Appendix A. Inner-spacer capacitance per effective width of a nanosheet stack

A.1 Geometry, conventions and premises

In a stacked-nanosheet transistor the gate metal fills the gaps between the sheets, and at both ends of each gap an insulating inner spacer separates this metal from the epitaxial source or drain. Metal, spacer and epitaxy form a capacitor. We derive its plate capacitance, sum it over the stack and divide the sum by the effective width of the transistor.

The coordinate x runs along the channel, from the gate toward the epitaxy under consideration. The coordinate y runs across the width of the sheets, and z is the stacking direction. SI units are used. The symbol ε denotes the absolute permittivity of the spacer, ε = κε₀, where κ is its relative permittivity and ε₀ the permittivity of vacuum. The fields are electrostatic, with potential φ, electric field E = −∇φ and displacement D = εE in the spacer. A "side" is either the source end or the drain end of the gate, and a capacitance refers to one side unless stated otherwise. A capital C denotes a capacitance, and a lower-case c a capacitance per unit effective width.

The model consists of five premises.

(P1) Stack. There are N identical sheets of rectangular cross-section, each of width W along y and thickness t along z. Beneath each sheet lies a gap of height H, the lowest gap being bounded below by an insulating base. Each gap holds one slab of gate metal, so that there are N slabs. On each side a slab ends in a flat rectangular face of width W and metal height T_g. The gate metal above the top sheet and beside the sheet edges is not counted as part of any slab.

(P2) Spacer. The end face of a slab lies in the plane x = 0. The surface of the epitaxy lies in the parallel plane x = L_s and covers the projection of every end face. The rectangular prism between an end face and its projection is filled with a linear, isotropic, homogeneous dielectric of permittivity ε that contains no space charge. The two sides of the transistor are mirror images.

(P3) Electrodes. The slabs are connected to one another and form an equipotential at the potential V. The epitaxy is an equipotential at zero potential.

(P4) Plate condition. No electric flux crosses the four lateral faces of a prism. This condition defines the term "plate capacitance": it is the charge on the end faces per unit voltage when the flux is confined to the prisms.

(P5) Effective width. The effective width is the gated perimeter of the channel cross-section, summed over the sheets. Each sheet is gated on its top, its bottom and both edges.

The height T_g is that of the metal alone. If the floor and the ceiling of a gap each carry a gate dielectric of thickness t_d, then

T_g = H − 2t_d,   (A1)

which requires H > 2t_d. The vertical pitch of the stack is H + t. Neighbouring prisms are therefore separated by the distance H + t − T_g = t + 2t_d and do not overlap.

A.2 Potential in one prism

Place the origin at a corner of the end face of one slab, so that its prism Ω is the region 0 ≤ x ≤ L_s, 0 ≤ y ≤ W, 0 ≤ z ≤ T_g. By (P2) there is no space charge in Ω, and Gauss's law reads ∇·D = 0. Since ε is constant, this is Laplace's equation,

∂²φ/∂x² + ∂²φ/∂y² + ∂²φ/∂z² = 0.   (A2)

Premise (P3) fixes the potential on the two end faces, and (P4) fixes its normal derivative on the other four:

φ = V at x = 0,   φ = 0 at x = L_s,
∂φ/∂y = 0 at y = 0 and y = W,
∂φ/∂z = 0 at z = 0 and z = T_g.   (A3)

A function of x alone satisfies the four lateral conditions. For such a function (A2) reduces to d²φ/dx² = 0, so that φ is linear in x. The two end conditions determine the intercept and the slope:

φ₀(x) = V(1 − x/L_s).   (A4)

To show that there is no other solution, let u be the difference of two solutions of (A2) and (A3). It obeys ∇²u = 0, vanishes on the end faces and has zero normal derivative on the lateral faces. The divergence theorem applied to the vector field u∇u gives

∫_Ω |∇u|² dΩ = ∮ u (∂u/∂n) dS − ∫_Ω u ∇²u dΩ = 0,   (A5)

where n is the outward normal of the prism. The surface integral vanishes because on each face one of its two factors is zero, and the last integral vanishes by Laplace's equation. The integrand on the left is continuous and non-negative, so ∇u = 0 throughout Ω. Hence u is a constant, and its value on the end faces makes that constant zero. The potential (A4) is the unique solution.

A.3 Charge and energy of one slab

The field that follows from (A4) is uniform and directed along x:

E_x = −dφ₀/dx = V/L_s,   D_x = εV/L_s.   (A6)

The free surface charge density on a conductor equals the component of D along the normal that points out of the conductor. On the end face of the slab that normal is the +x direction, so the density is +εV/L_s. On the epitaxy it is the −x direction, and the density is −εV/L_s. Integration over the area WT_g gives the charge Q₁ = εVWT_g/L_s on the slab and the opposite charge on the epitaxy. The plate capacitance of one slab on one side is therefore

C₁ = Q₁/V = εWT_g/L_s.   (A7)

The stored energy leads to the same value. The energy density εE_x²/2 is uniform and the volume of the prism is WT_gL_s, so

U₀ = (ε/2)(V/L_s)² WT_gL_s = C₁V²/2.   (A8)

A.4 Sum over the stack and normalisation

By (P3) all N prisms on one side lie between the same two potentials. They do not overlap, and by (P4) they exchange no flux, so each carries the field (A6) and the charges on their end faces add. The plate capacitance of the stack on one side is

C_N = NQ₁/V = NεWT_g/L_s.   (A9)

The cross-section of one sheet has two faces of length W and two edges of length t. By (P5) each sheet contributes the perimeter 2(W + t), and

W_eff = 2N(W + t).   (A10)

Dividing (A9) by (A10) gives the inner-spacer plate capacitance per side and per unit effective width:

c_s = C_N/W_eff = εT_gW/[2L_s(W + t)].   (A11)

The number of sheets has cancelled. Adding a sheet adds one capacitor C₁ to the numerator and one perimeter 2(W + t) to the denominator, which leaves their ratio unchanged. Equation (A11) holds under (P1) to (P5) for any whole number N ≥ 1 and any positive W, t, T_g and L_s. Since the two sides are mirror images, source and drain held at the same potential present to the gate a plate capacitance 2C_N, or 2c_s per unit effective width.

The cancellation rests on the count of one slab per sheet. If (P1) and (P2) are changed so that the N sheets, still gated as in (P5), have M identical slabs facing the epitaxy, the sum in (A9) has M terms while (A10) is unchanged. The capacitance per effective width becomes

MC₁/W_eff = (M/N)c_s.   (A12)

A stack whose lowest slab gates the sheet above it but, unlike the other slabs, does not face the epitaxy has M = N − 1. Its value (1 − 1/N)c_s rises with N and tends to c_s from below. In the rest of this appendix M = N.

A.5 Dependence on the dimensions

Equation (A11) separates into a factor that describes the spacer and a factor that describes the shape of the sheet:

c_s = c_∞ W/(W + t),   c_∞ = εT_g/(2L_s).   (A13)

The factor 1/2 in c_∞ arises because a sheet has two wide faces but is assigned one slab. The factor W/(W + t) is the fraction of the gated perimeter that belongs to the wide faces. The edges make up the remainder, and they add to the effective width without adding to the plate area.

At fixed t, T_g and L_s, differentiation gives

∂c_s/∂W = c_∞ t/(W + t)²,   ∂²c_s/∂W² = −2c_∞ t/(W + t)³.   (A14)

The first derivative is positive and the second negative. Thus c_s rises with the sheet width at a decreasing rate, and it tends to c_∞ as W/t → ∞. The largest relative increase that further widening can produce follows from (A13):

(c_∞ − c_s)/c_s = t/W.   (A15)

To compare the influence of all the parameters, take the logarithm of (A11) and form its differential. The term −ln(W + t) contributes −(W d ln W + t d ln t)/(W + t). Combining this with d ln W from the numerator gives

d ln c_s = d ln ε + d ln T_g − d ln L_s + [t/(W + t)](d ln W − d ln t).   (A16)

The logarithmic sensitivities to permittivity, metal height and spacer length have magnitude one. Those to sheet width and sheet thickness have the smaller magnitude t/(W + t). The coefficients of the four lengths sum to zero, so multiplying W, t, T_g and L_s by a common factor leaves c_s unchanged.

The independence of N in (A11) refers to a fixed sheet width. If the effective width is prescribed instead, (A10) requires W = W_eff/(2N) − t, which must be positive. Substitution in (A9) gives

C_N = c_∞(W_eff − 2Nt).   (A17)

At fixed W_eff, each additional sheet therefore lowers the plate capacitance on one side by 2c_∞t = εT_gt/L_s. It does so by transferring a length 2t of the perimeter from the wide faces to the edges.

A.6 Gate dielectric on the wall of the spacer

Premise (P2) places the spacer directly against the metal. Now let the gate dielectric, of thickness t_d and absolute permittivity ε_d, also line the wall of the spacer. The liner occupies 0 ≤ x ≤ t_d and the spacer t_d ≤ x ≤ t_d + L_s, so L_s remains the length of the spacer material. Both layers and their interface are free of charge, and the other premises are retained.

We again seek a potential that depends on x alone. Gauss's law makes D_x constant within each layer, and the absence of interface charge makes it the same in both. Call this common value D₀. The potential that equals V on the metal and zero on the epitaxy is

φ₀ = V − D₀x/ε_d in the liner,
φ₀ = D₀(t_d + L_s − x)/ε in the spacer.   (A18)

Continuity of the potential at x = t_d requires V − D₀t_d/ε_d = D₀L_s/ε, or

D₀ = εV/L_e,   L_e = L_s + (ε/ε_d)t_d.   (A19)

This solution is unique. The argument of (A5) can be applied to each layer with its permittivity as a weight, and the two interface terms cancel on addition because the potential and the normal displacement are continuous.

The charge on the end face is D₀WT_g. The steps from (A7) to (A11) then carry over with the equivalent length L_e in place of L_s, and the capacitance per side and effective width of the lined spacer is

c_s′ = εT_gW/[2L_e(W + t)] = c_s L_s/L_e.   (A20)

It is also independent of N. Since L_e > L_s, it is smaller than c_s, and it returns to c_s as the liner thickness tends to zero at fixed T_g.

A.7 The plate value as a lower bound

The plate condition (P4) can be removed at the price of replacing an equality by an inequality. Let the prisms be embedded in a complete structure made of conductors and of linear, isotropic dielectrics with positive permittivity and no space charge. Each sheet is treated either as a conductor or as such a dielectric. The gate is at the potential V, and all other conductors, including both epitaxial regions, are at zero potential. Flux may now cross the lateral faces of the prisms. The total field energy is C_GV²/2, where C_G is the capacitance of the gate to all the other conductors together.

Within one prism write the potential of this structure as

φ = φ₀ + ψ,   (A21)

where φ₀ is the plate solution, (A4) or (A18). Both φ and φ₀ equal V on the metal and zero on the epitaxy, so ψ vanishes on the two end faces. Let ε(x) denote the local permittivity in the prism. Expanding the square of the gradient gives the energy in the prism as

U = (1/2)∫_Ω ε(x)|∇φ₀|² dΩ + ∫_Ω ε(x)∇φ₀·∇ψ dΩ + (1/2)∫_Ω ε(x)|∇ψ|² dΩ.   (A22)

The first term is the plate energy U₀. In the second term the vector ε(x)∇φ₀ points along x and has the constant component −D₀, with D₀ = εV/L_s for the unlined spacer. That term is therefore −D₀ times the volume integral of ∂ψ/∂x. Carrying out the x integration first gives, at every y and z, the difference of ψ between the two end faces, which is zero. What remains is

U = U₀ + (1/2)∫_Ω ε(x)|∇ψ|² dΩ ≥ U₀.   (A23)

Equality holds when ψ vanishes throughout the prism. Any departure from the plate field thus raises the energy stored there.

The two sides contain 2N prisms that do not overlap, and the energy density outside them is non-negative. For the unlined spacer it follows that C_GV²/2 ≥ 2N·C₁V²/2. Division by W_effV²/2 yields

C_G/W_eff ≥ 2c_s.   (A24)

For the lined spacer the same steps give C_G/W_eff ≥ 2c_s′. Under the premises of this section, no arrangement of the conductors and dielectrics outside the prisms can bring the gate capacitance per effective width below twice the one-sided plate value.

A.8 Ratio to the channel capacitance and charging time

Define the channel plate capacitance by unrolling the gated perimeter into a flat capacitor. Its electrodes are the gate metal, of length L_g along x, and the sheet surface, taken as an equipotential. Its area is W_effL_g, and its dielectric has thickness t_d and permittivity ε_d. Equation (A7) with these dimensions gives ε_dW_effL_g/t_d, or per unit effective width

c_ch = ε_dL_g/t_d.   (A25)

The ratio of the inner-spacer plate capacitance of both sides to the channel plate capacitance is

ρ = 2c_s/c_ch = (ε/ε_d) · [T_gt_d/(L_sL_g)] · W/(W + t).   (A26)

Next suppose that the gate is raised from zero to V, with both epitaxial regions held at zero, by a constant current i₀W_eff, where i₀ is a prescribed current per unit effective width. The inner-spacer plates take up the charge 2C_NV. The time needed to supply this charge is

τ = 2C_NV/(i₀W_eff) = 2c_sV/i₀.   (A27)

Neither ρ nor τ contains N. At fixed sheet dimensions and fixed i₀, stacking more sheets raises the current and the inner-spacer charge in the same proportion. For a lined spacer both ρ and τ are multiplied by L_s/L_e.

A.9 Numerical illustration: wide sheets in a high-performance cell

Consider a high-performance cell with sheets of width W = 70 nm. All other inputs are assumed parameters of a model device, and the results are those of this model. The assumed values are:

Number of sheets: N = 3
Sheet thickness: t = 5 nm
Gap height: H = 10 nm
Spacer length: L_s = 5 nm
Relative permittivity of the spacer: κ = 4
Gate dielectric thickness: t_d = 2 nm
Relative permittivity of the gate dielectric: ε_d/ε₀ = 12
Gate metal length: L_g = 12 nm
Gate voltage swing: V = 0.7 V
Charging current per effective width: i₀ = 1 mA/µm

Equation (A1) gives a metal height T_g = 6.0 nm, so each end face has an area of 420 nm². By (A7) one slab contributes C₁ = 2.98 aF on each side. The stack has C_N = 8.93 aF by (A9) and an effective width W_eff = 450 nm by (A10). Equation (A11) then gives

c_s = 19.8 aF/µm per side,

or 39.7 aF/µm for source and drain together. By (A24) the latter figure is a lower bound on the gate capacitance per effective width of the unlined model device.

One more sheet of the same width raises C_N to 11.9 aF and W_eff to 600 nm, and their ratio stays at 19.8 aF/µm. If the extra sheet is instead added at fixed effective width, the sheets narrow to 51.25 nm and, by (A17), C_N falls by 0.213 aF.

The shape factor W/(W + t) is 0.933, and the wide-sheet limit is c_∞ = 21.3 aF/µm. According to (A15), no further widening can raise c_s by more than 7.14 %. The logarithmic sensitivity to the width in (A16) is 0.0667, compared with a magnitude of one for the spacer length. Halving the sheet width lowers c_s by 6.25 %, whereas lengthening the spacer by an assumed 1 nm lowers it by the larger amount of 16.7 %.

The channel plate capacitance (A25) is c_ch = 638 aF/µm. The inner spacers of both sides amount to ρ = 6.22 % of it, and supplying their charge takes τ = 27.8 fs. If the gate dielectric also lines the spacer wall, (A19) gives L_e = 5.67 nm. The plate capacitance per side then falls to c_s′ = 17.5 aF/µm, the ratio to the channel capacitance to 5.49 %, and the charging time to 24.5 fs.

The plate capacitance per side and effective width rises steeply while W is comparable to t and then flattens, so that the unlined cell with W = 70 nm already lies close to its limit c_∞. The curves show it against the sheet width at t = 5 nm, T_g = 6.0 nm and κ = 4, for the unlined spacer with L_s = 5 nm, for the same spacer with the liner, and for an unlined spacer lengthened to 6 nm. The liner and the longer spacer each lower the curve by a factor that is the same at every width, and none of the curves depends on N.

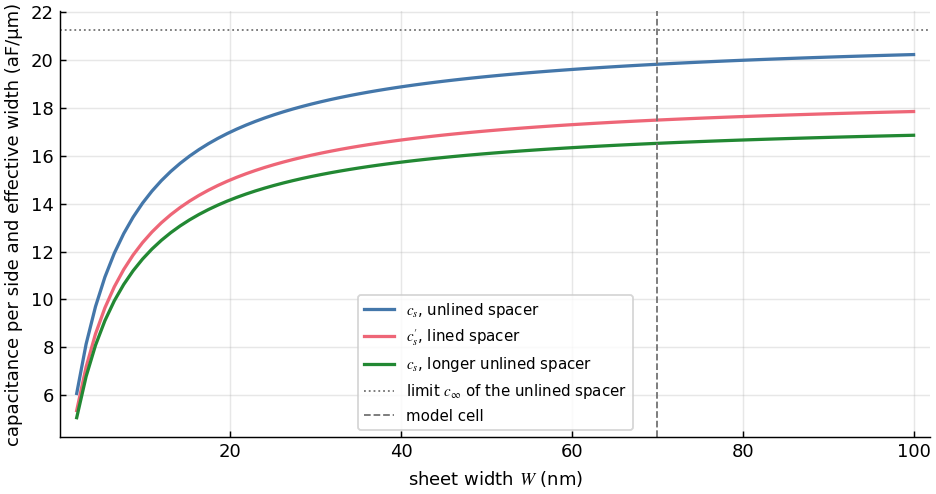

